# Dember photovoltage: response of an illuminated silicon wafer

**Question.** A high-resistivity Si wafer lies at open circuit under concentrated sunlight. Its lit face sits at a potential $V_D$ above its dark interior. Which way, and how far, does $V_D$ move when one of these is changed: light level, doping density, doping type, mobility ratio, temperature, thickness?

## 1. Premises and conventions

- One dimension. Lit face at $x=0$, interior at $x>0$, field $E$ positive along $+x$.
- Steady state, uniform doping, uniform temperature $T$, no magnetic field, no band bending at the face in the dark.
- Nondegenerate carriers at the lattice temperature. Uniform mobilities $\mu_n,\mu_p$, with $b=\mu_n/\mu_p$.
- Local neutrality without trapped charge: $n=n_0+\Delta$, $p=p_0+\Delta$. The excess density $\Delta(x)$ equals $\Delta_0$ at the face and vanishes deep inside (thick wafer).
- $q>0$ is the elementary charge, and $V_T=kT/q$.
- $V_D=\phi(0)-\phi(\infty)$ is the difference of electrostatic potential.

## 2. From momentum balance to the voltage

First moment of the Boltzmann equation for each carrier, inertia dropped, pressures $nkT$ and $pkT$, momentum relaxation times $\tau_n,\tau_p$:

$$-qnE-kT\,n'=\frac{m_n n v_n}{\tau_n},\qquad qpE-kT\,p'=\frac{m_p p v_p}{\tau_p}.$$

With $\mu=q\tau/m$, $J_n=-qnv_n$ and $J_p=qpv_p$:

$$J_n=q\mu_n(nE+V_Tn'),\qquad J_p=q\mu_p(pE-V_Tp').$$

Open circuit means $J_n+J_p=0$. Neutrality gives $n'=p'=\Delta'$. Hence

$$E=-V_T\,\frac{(\mu_n-\mu_p)\,\Delta'}{n\mu_n+p\mu_p}.$$

Integrate $V_D=\int_0^\infty E\,dx$. The factor $\Delta'dx$ turns the integral over depth into one over density:

$$V_D=V_T(b-1)\int_0^{\Delta_0}\frac{d\Delta}{S+(b+1)\Delta},\qquad S=bn_0+p_0.$$

Result:

$$V_D=A\ln(1+u),\qquad A=V_T\,\frac{b-1}{b+1},\qquad u=\frac{(b+1)\Delta_0}{S}.$$

- **Sign.** For $b>1$ electrons diffuse inward more readily than holes. The field that cancels the net current points inward, so the lit face is positive.
- **Profile.** The end values of $\Delta$ fix $V_D$. The shape of $\Delta(x)$ between them drops out.
- **Factor rule.** If $u$ grows by a factor $r>1$, then $V_D/A$ grows by $\ln[(1+ru)/(1+u)]$, which is less than $\ln r$. For $u\gg1$ it approaches $\ln r$.

## 3. Reference state

The wafer is a model, so its voltages belong to the model.

- $T=$ 300 K.
- Fully ionised donors, assumed density $N=$ 10¹² cm$^{-3}$.
- Assumed intrinsic density at this temperature: $n_i=$ 10¹⁰ cm$^{-3}$.
- Assumed mobility ratio $b=$ 3.
- Assumed excess density at the lit face: $\Delta_0=$ 10¹⁵ cm$^{-3}$.

Dark densities follow from $n_0-p_0=N$ and $n_0p_0=n_i^2$:

$$n_0=\frac N2+\sqrt{\frac{N^2}{4}+n_i^2},\qquad p_0=\frac{n_i^2}{n_0}.$$

Then $A=$ 12.9 mV, $u=$ 1330, and **$V_D=$ 93.0 mV**, lit face positive.

**Neutrality check.** Take a model profile $\Delta=\Delta_0e^{-x/L}$ with assumed $L=$ 0.01 cm. Differentiating $E$ and using Poisson's equation, $\rho=\varepsilon_r\varepsilon_0E'$, gives

$$\frac{|\rho|}{q\Delta}=\frac{\varepsilon_r\varepsilon_0V_T(b-1)S}{qL^2[S+(b+1)\Delta]^2}<\frac{\varepsilon_r\varepsilon_0V_T(b-1)}{qL^2S}.$$

With $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute, 300 K) the bound is 0.00111. The charge implied by the neutral solution is therefore below one percent of $q\Delta$ at every depth.

## 4. Six changes

Each change starts from the reference state. Whatever is not named stays fixed, including $\Delta_0$.

### More light

The concentration is raised until $\Delta_0$ is 10 times larger.

**Reasoning.** More excess carriers steepen the gradient, but they also raise the conductivity that shorts the field. At $u\gg1$ the two nearly cancel in $E$, and a logarithm is left. Predict a rise just below $A\ln$ 10 $=$ 29.8 mV, not a voltage multiplied by 10.

**Calculation.** $V_D=$ 123 mV, a rise of 29.8 mV.

### More donors

The donor density is raised by a factor of 100. The wafer is no longer highly resistive.

**Reasoning.** Diffusion is unchanged, but the dark carriers now conduct better, so a smaller field balances the current. $S$ grows nearly in proportion to $N$. Predict a fall, by less than $A\ln$ 100 $=$ 59.5 mV.

**Calculation.** $u$ drops to 13.3 and $V_D$ to 34.4 mV, a fall of 58.6 mV.

### Acceptors instead of donors

Same dopant density, opposite type.

**Reasoning.** The sign of $V_D$ comes from $b-1$, and doping type does not enter there. The lit face stays positive. The dark carriers are now mostly holes, which are less mobile, so $S$ falls from about $bN$ to about $N$. Predict a rise of about $A\ln b=$ 14.2 mV.

**Calculation.** Exchanging $n_0$ and $p_0$ gives $V_D=$ 107 mV, a rise of 14.2 mV.

### Another mobility ratio

**(a)** $\mu_n$ is lowered at fixed $\mu_p$ until $b=$ 2.

**Reasoning.** The prefactor $(b-1)/(b+1)$ goes from $1/2$ to $1/3$. Inside the logarithm $(b+1)/b$ goes from $4/3$ to $3/2$, a weak push upward. Predict a fall by slightly less than one third.

**Calculation.** $V_D=$ 63.0 mV, a fall of 32.2 %.

**(b)** The ratio is inverted, $b\to1/b$.

**Reasoning.** Holes are now the faster carriers, so the lit face turns negative. The size follows from symmetry: relabelling electrons as holes reverses the voltage,

$$V_D(b;n_0,p_0)=-V_D(1/b;p_0,n_0).$$

The n-type wafer with inverted ratio must therefore give minus the voltage of the acceptor-doped wafer. Its magnitude exceeds the reference value.

**Calculation.** $V_D=$ −107 mV.

### A hotter wafer

The wafer warms to 350 K, or to 450 K.

**Reasoning.** Two effects compete. $V_T$ grows in proportion to $T$. The intrinsic density grows too, and with it $S$. For parabolic bands with temperature-independent gap and masses,

$$n_i(T)=n_i(T_0)\left(\frac{T}{T_0}\right)^{3/2}\exp\left[\frac{E_g}{2k}\left(\frac1{T_0}-\frac1T\right)\right].$$

Here $T_0$ is the reference temperature and $E_g=$ 1.12 eV (compiled value, Wing 2021, 300 K).

- At 350 K, $n_i/N=$ 0.278. Donors still dominate $S$, so the factor $T$ wins. Predict a rise to slightly below $V_DT/T_0=$ 109 mV.
- At 450 K, $n_i/N=$ 25.1. Now $n_0\approx p_0\approx n_i$ and $S\approx(b+1)n_i$, so $V_D\approx A(T)\ln(1+\Delta_0/n_i)=$ 71.9 mV. Predict a fall below the reference value.

**Calculation.** $V_D=$ 107 mV at 350 K and 71.7 mV at 450 K. The sign of the response thus depends on the size of the temperature step. Setting $dV_D/dT=0$ places the maximum between these temperatures, at 360 K, with $V_D=$ 108 mV.

Temperature $T$ is varied in the plot of $V_D$, with $N=$ 10¹² cm$^{-3}$, $b=$ 3 and $\Delta_0=$ 10¹⁵ cm$^{-3}$ held fixed. The full result first follows the line proportional to $T$, passes its maximum at 360 K, and then falls towards the intrinsic approximation $A(T)\ln(1+\Delta_0/n_i)$.

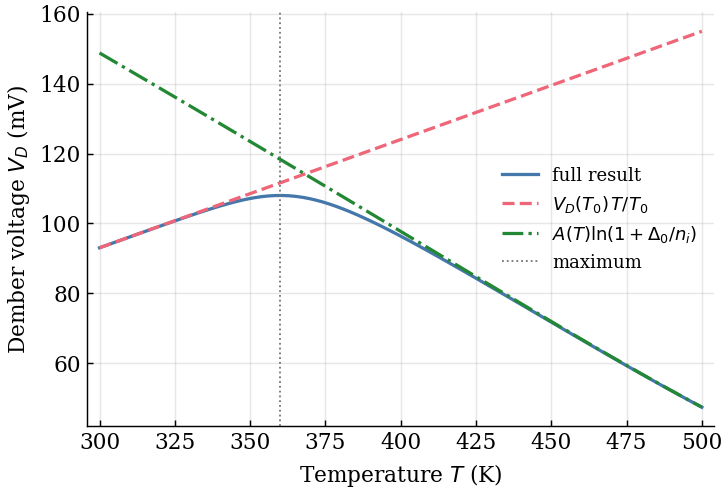

### A thinner wafer

The wafer is thinned until the excess density at its back face is $\Delta_0/$10 instead of zero. The voltage is now taken between the two faces.

**Reasoning.** The density integral stops at $\Delta_W$, the value at the back:

$$V_D=A\ln\frac{S+(b+1)\Delta_0}{S+(b+1)\Delta_W}.$$

The part removed is the voltage across the region of the thick wafer where $\Delta$ falls from $\Delta_W$ to zero. Both faces are still strongly injected, so about $A\ln$ 10 $=$ 29.8 mV remains. The sign is unchanged.

**Calculation.** $V_D=$ 29.7 mV, a fall of 63.3 mV.

## 5. Summary

| Change | $V_D$ (mV) | Shift (mV) | Controlling factor |
|---|---|---|---|
| Reference | 93.0 | 0 | – |
| $\Delta_0$ times 10 | 123 | 29.8 | $\ln\Delta_0$ |
| $N$ times 100 | 34.4 | −58.6 | $S\approx bN$ |
| Acceptors | 107 | 14.2 | $S\approx N$ |
| $b=$ 2 | 63.0 | −30.0 | $(b-1)/(b+1)$ |
| $b\to1/b$ | −107 | −200 | sign of $b-1$ |
| 350 K | 107 | 14.1 | $V_T$ |
| 450 K | 71.7 | −21.3 | $n_i(T)$ in $S$ |
| Thin wafer | 29.7 | −63.3 | $\Delta_0/\Delta_W$ |

Of these changes, inverting the mobility ratio is the one that reverses the polarity. The others act through the size of $A$, through $S$, or through the end values of $\Delta$.